APPENDIX: FINITE HYBRIDISATION AND THE MOTT–HUBBARD GAP OF A d¹ TITANATE

1. The gap without hybridisation

The gap is the energy needed to create a separated electron and hole,

Eg = E(N+1) + E(N−1) − 2E(N).

Let n electrons in the d shell of one metal ion have the energy nεd + Un(n−1)/2, and let the filled ligand orbitals lie at εp. The ground configuration is d¹ on every ion. With L for one ligand hole, the charge-transfer energy is defined between band centres:

Δ = E(d²L) − E(d¹) = εd + U − εp.

Wd and Wp are full bandwidths, symmetric about the centres. The same Wd is assigned to an electron added to the d shells and to a hole left in them.

An added electron makes one ion d² and gains Wd/2 at the band edge. The hole can sit in a d shell, where it gains Wd/2, or in the ligand band, where it gains Wp/2. The two choices cost U − Wd and Δ − (Wd + Wp)/2, and the gap is the smaller of them:

Eg = U − Wd for U < Δ + (Wd − Wp)/2 (Mott–Hubbard),
Eg = Δ − (Wd + Wp)/2 for U > Δ + (Wd − Wp)/2 (charge transfer).

The first gap closes at U = Wd and gives a d-band metal. The second closes at Δ = (Wd + Wp)/2 and gives a metal with ligand holes. At fixed Δ this second condition does not depend on U.

2. Where the assumption enters

The energies above belong to pure configurations dⁿ with a filled ligand shell. These are eigenstates of the ion if the metal–ligand hybridisation V vanishes. A finite V mixes dⁿ with dⁿ⁺¹L and lowers each of the three energies in Eg. The gap keeps its form if these shifts cancel, so the shifts have to be compared.

Take the three t2g orbitals with two spins each, labelled α = 1 to 6, and

Hhyb = V Σα (d†α pα + p†α dα).

Here pα is the normalised ligand combination that couples to dα. If a d orbital couples to four ligand orbitals with amplitudes of magnitude t, then V² = 4t². The model leaves out the eg orbitals, Hund exchange, spin–orbit coupling, splittings within t2g and repulsion between ligand holes. It also takes 0 < U < Δ.

3. The first correction

Moving one ligand electron into a dⁿ shell costs

Δn = εd + nU − εp = Δ + (n − 1)U.

There are 6 − n empty d spin-orbitals to receive it. Hhyb changes the d count, so it has no first-order effect. In second order the electron must return to the ligand orbital it left, which restores the initial state. Each empty spin-orbital therefore contributes −V²/Δn:

d⁰: −6V²/(Δ − U)
d¹: −5V²/Δ
d²: −4V²/(Δ + U)

In a lattice, the ions that stay d¹ contribute equally to all three charge states and cancel from Eg. Ligand-mediated hops of a carrier from one metal ion to another are also of order V². They have no diagonal element, leave the band centre in place, and are counted in Wd. Products of V² with a bandwidth are dropped.

The change of the gap at fixed Wd is then

δEg = −V² [6/(Δ − U) + 4/(Δ + U) − 10/Δ]
= −2V²U(Δ + 5U) / [Δ(Δ² − U²)].

Every factor after the minus sign is positive for 0 < U < Δ, so hybridisation narrows the Mott–Hubbard gap. The bracket has two parts. Five open channels in all three charge states would give 10U²/[Δ(Δ² − U²)], which comes from the unequal energies Δn. The sixth channel of d⁰ and the missing fifth channel of d² add 2U/(Δ² − U²).

The corrected gap is

Eg = U − Wd − 2V²U(Δ + 5U) / [Δ(Δ² − U²)].

The correction diverges as U approaches Δ, because d⁰ and d¹L then become degenerate.

4. Size in a model of LaTiO₃

The formal charges La³⁺ and O²⁻ leave Ti³⁺ with the configuration 3d¹. A model titanate of this kind is given the assumed parameters U = 4 eV, Δ = 7 eV, Wd = 2 eV, Wp = 4 eV and V = 1 eV. All energies below are results of this model.

The Mott–Hubbard condition requires U below 6 eV and is met. Without hybridisation the gap is U − Wd = 2 eV. The second-order shifts are

d⁰: −2 eV
d¹: −0.714 eV
d²: −0.364 eV

The d⁰ shift is the largest in magnitude, since d⁰ has the most open channels and the smallest transfer energy. Adding the d⁰ and d² shifts and subtracting twice the d¹ shift gives δEg = −0.935 eV. This removes 47 percent of the unhybridised gap and leaves 1.06 eV.

5. Test against diagonalisation

For one ion with its own six ligand spin-orbitals, the model can be solved to all orders in V. A channel α whose d and p orbitals are both filled is inert. Each of the other q = 6 − n channels holds one electron, either in pα or in dα. A choice of sign for pα makes all hybridisation elements negative, so the lowest state of this block is symmetric under exchange of the q channels. It lies in the space of the symmetric states |k⟩ with k transferred electrons, k = 0 to q, where

⟨k|H|k⟩ = kΔn + Uk(k − 1)/2,
|⟨k+1|H|k⟩| = |V| √[(k + 1)(q − k)].

Let en be the lowest eigenvalue for each n. The full change of the gap, again at fixed Wd, is e0 + e2 − 2e1. For three assumed hybridisations the reductions of the gap are:

V = 0.5 eV: second order 0.234 eV; diagonalisation 0.202 eV
V = 1 eV: second order 0.935 eV; diagonalisation 0.597 eV
V = 2 eV: second order 3.74 eV; diagonalisation 1.26 eV

In each row the second-order term overestimates the reduction. At V = 2 eV it would make the gap negative, whereas diagonalisation leaves 0.738 eV. At the reference value V = 1 eV, diagonalisation leaves 1.40 eV.

The second-order gap falls to zero at V = 1.46 eV, whereas the gap from diagonalisation stays positive over the whole range shown. Both gaps are plotted against V at fixed U = 4 eV, Δ = 7 eV and Wd = 2 eV.

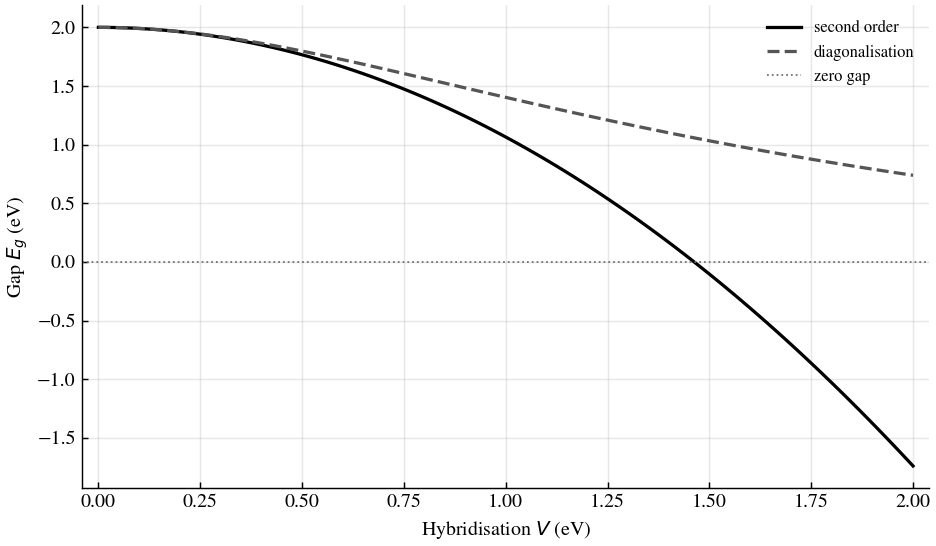

6. Shift of the metal boundary

Setting the corrected gap to zero at fixed Δ and Wd, and keeping terms up to V², gives

Uc = Wd + 2V²Wd(Δ + 5Wd) / [Δ(Δ² − Wd²)], for Wd < Δ.

The boundary U = Wd thus moves to larger U. For the reference parameters the shift is 0.216 eV, to Uc = 2.22 eV. It is smaller than the reduction of the gap found in section 4, because here the correction is evaluated at U = Wd, farther from the degeneracy at U = Δ.